\section*{Partial cancellation of thickness variation in wire delay}

\subsection*{Problem}

I model an aluminium line in SiO$_2$ as a straight bar of rectangular cross-section. Two identical neighbours run beside it, and conducting planes lie below and above it. The geometry is

\begin{itemize}
\item length $L=2\,\mathrm{mm}$, width $w=200\,\mathrm{nm}$, nominal thickness $t_0=320\,\mathrm{nm}$;
\item gap to each neighbour $s=400\,\mathrm{nm}$, gap to each plane $h=250\,\mathrm{nm}$.
\end{itemize}

The material parameters of the model are an assumed resistivity $\rho=30\,\Omega\,\mathrm{nm}$, independent of thickness, and an assumed relative permittivity $\varepsilon_r=4$ in all gaps. I write $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_0=8.85\,\mathrm{pF/m}$.

My premises are these:

\begin{itemize}
\item Each facing pair of surfaces is a parallel-plate capacitor, without fringing fields.
\item The line and its neighbours change thickness together, while $L$, $w$, $s$ and $h$ stay fixed. The upper plane therefore moves with the top face of the line.
\item Neighbours and planes stay at constant potential while the line switches.
\item An ideal source applies a voltage step $V_0$ to one end of the initially uncharged line. The other end is open, and inductance and leakage are left out.
\end{itemize}

As the delay $\tau$ I take the time integral of the missing fraction of the final voltage at the open end (the Elmore delay). I want

\begin{enumerate}
\item[(a)] the delay and its logarithmic sensitivity to thickness;
\item[(b)] their values at $t_0$;
\item[(c)] the change in delay when the thickness deviates by the fraction $\delta=\pm0.1$;
\item[(d)] the smallest thickness for which the delay exceeds its nominal value by no more than the fraction $\beta=0.03$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Delay.} Let $R$ and $C$ be the total resistance and capacitance of the line, $v(x,\theta)$ its voltage at position $x$ and time $\theta$. Ohm's law and charge conservation give
\begin{equation}
\frac{\partial^2 v}{\partial x^2}=\frac{RC}{L^2}\,\frac{\partial v}{\partial\theta}.
\end{equation}
In the final state no current flows, so $v=V_0$ everywhere. I define
\begin{equation}
a(x)=\int_0^\infty\left[1-\frac{v(x,\theta)}{V_0}\right]d\theta .
\end{equation}
Integrating the line equation over time, from $v=0$ to $v=V_0$, gives
\begin{equation}
a''(x)=-\frac{RC}{L^2},\qquad a(0)=0,\qquad a'(L)=0 .
\end{equation}
The first boundary condition expresses the ideal source, the second the open end. Two integrations yield
\begin{equation}
a(x)=\frac{RC}{L^2}\left(Lx-\frac{x^2}{2}\right),\qquad
\tau=a(L)=\frac{RC}{2}.
\end{equation}

Next I insert the geometry. Current flows through the area $wt$, and the line faces two planes and two neighbours:
\begin{equation}
R=\frac{\rho L}{wt},\qquad
C_v=\frac{2\varepsilon wL}{h},\qquad
C_l=\frac{2\varepsilon tL}{s},\qquad
C=C_v+C_l .
\end{equation}
The delay becomes
\begin{equation}
\tau=\rho\varepsilon L^2\left(\frac{1}{ht}+\frac{1}{ws}\right).
\end{equation}
The first term comes from the vertical capacitance and falls as $1/t$. The second comes from the lateral capacitance and does not contain $t$: the growth of $C_l$ cancels the fall of $R$ in the product $RC_l$.

For the sensitivity I take the logarithm of $RC$. Since $R\propto 1/t$, $C_l\propto t$ and $C_v$ is constant,
\begin{equation}
\frac{d\ln\tau}{d\ln t}
=\frac{d\ln R}{d\ln t}+\frac{d\ln C}{d\ln t}
=-1+\frac{C_l}{C_v+C_l}
=-\frac{C_v}{C_v+C_l}.
\end{equation}
The resistance contributes $-1$, and the lateral capacitance gives back the fraction $C_l/C$.

\paragraph{(b) Nominal values.} The resistance is
\begin{equation}
R_0=\frac{(30\,\Omega\,\mathrm{nm})(2\,\mathrm{mm})}
{(200\,\mathrm{nm})(320\,\mathrm{nm})}
=938\,\Omega .
\end{equation}
The two plate ratios are equal, $w/h=t_0/s=0.800$, and so are the two parts of the capacitance:
\begin{equation}
C_v=C_{l,0}=2(4)(8.85\,\mathrm{pF/m})(0.800)(2\,\mathrm{mm})
=113\,\mathrm{fF}.
\end{equation}
With $C_0=C_v+C_{l,0}=227\,\mathrm{fF}$, the delay and its sensitivity are
\begin{equation}
\tau_0=\frac{(938\,\Omega)(227\,\mathrm{fF})}{2}
=106\,\mathrm{ps},\qquad
\left.\frac{d\ln\tau}{d\ln t}\right|_{t_0}=-\frac12 .
\end{equation}
Of this delay, $53.1\,\mathrm{ps}$ belongs to the lateral term and does not respond to thickness.

\paragraph{(c) Finite deviation.} For $t=t_0(1+\delta)$ the vertical term of the delay is divided by $1+\delta$, while the lateral term stays. Hence
\begin{equation}
\frac{\tau-\tau_0}{\tau_0}
=\frac{C_v}{C_0}\left(\frac{1}{1+\delta}-1\right)
=-\frac{C_v}{C_0}\,\frac{\delta}{1+\delta}.
\end{equation}
The resistance alone changes by the fraction $-\delta/(1+\delta)$. Within the model, the relative change in delay is thus $C_v/C_0=1/2$ times the relative change in resistance, for finite deviations as well as small ones. The values are

\begin{center}
\begin{tabular}{lccc}
 & thinner & nominal & thicker \\
\hline
$t$ (nm) & 288 & 320 & 352 \\
$R$ ($\Omega$) & 1040 & 938 & 852 \\
$C$ (fF) & 215 & 227 & 238 \\
$\tau$ (ps) & 112 & 106 & 101 \\
change in $R$ (\%) & 11.1 & 0 & −9.09 \\
change in $\tau$ (\%) & 5.56 & 0 & −4.55 \\
\end{tabular}
\end{center}

The linear estimate $-\delta/2$ gives changes of equal size, $5\,\%$, in both directions. The denominator $1+\delta$ makes the increase for the thinner line larger than the decrease for the thicker one.

\paragraph{(d) Thickness limit.} The delay falls with $t$, so the limit lies where its relative change equals $\beta$. I solve the formula of part (c) for $\delta$:
\begin{equation}
\delta_{\min}=-\frac{\beta}{C_v/C_0+\beta}=-0.0566,\qquad
t_{\min}=t_0(1+\delta_{\min})=302\,\mathrm{nm}.
\end{equation}
The line may therefore be thinner than nominal by $18.1\,\mathrm{nm}$.

For comparison, I hold $C$ at $C_0$, so that the delay follows $R$ alone. The condition $t_0/t=1+\beta$ then gives
\begin{equation}
t_{\min}^{(R)}=\frac{t_0}{1+\beta}=311\,\mathrm{nm},
\end{equation}
a margin of $9.32\,\mathrm{nm}$. The response of the lateral capacitance widens the permitted thickness loss by the factor
\begin{equation}
\frac{t_0-t_{\min}}{t_0-t_{\min}^{(R)}}
=\frac{1+\beta}{C_v/C_0+\beta}=1.94.
\end{equation}
As $\beta\to0$ this factor tends to $C_0/C_v=2$, the reciprocal of the magnitude of the logarithmic sensitivity.

How much thickness can the line lose before its delay passes the limit, and how much of that margin is due to the lateral capacitance? The plot shows $\tau$ against $t$ for the full model and for $C$ held at $C_0$, with $L=2\,\mathrm{mm}$, $w=200\,\mathrm{nm}$, $s=400\,\mathrm{nm}$ and $h=250\,\mathrm{nm}$ fixed. The curves cross at $t_0$, but the full model is flatter and reaches the limit $(1+\beta)\tau_0$ only at the smaller thickness $t_{\min}$.

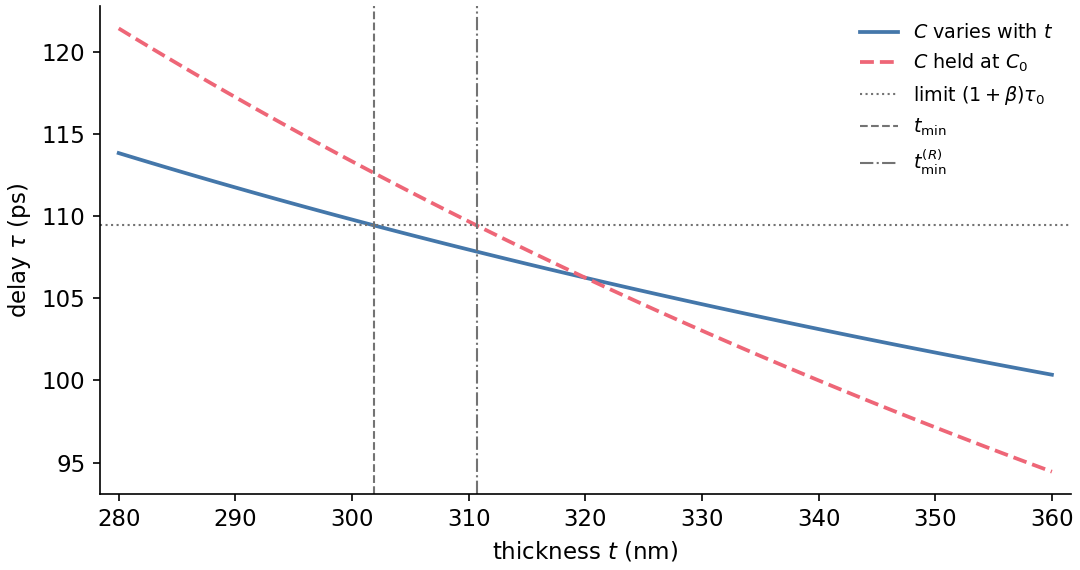

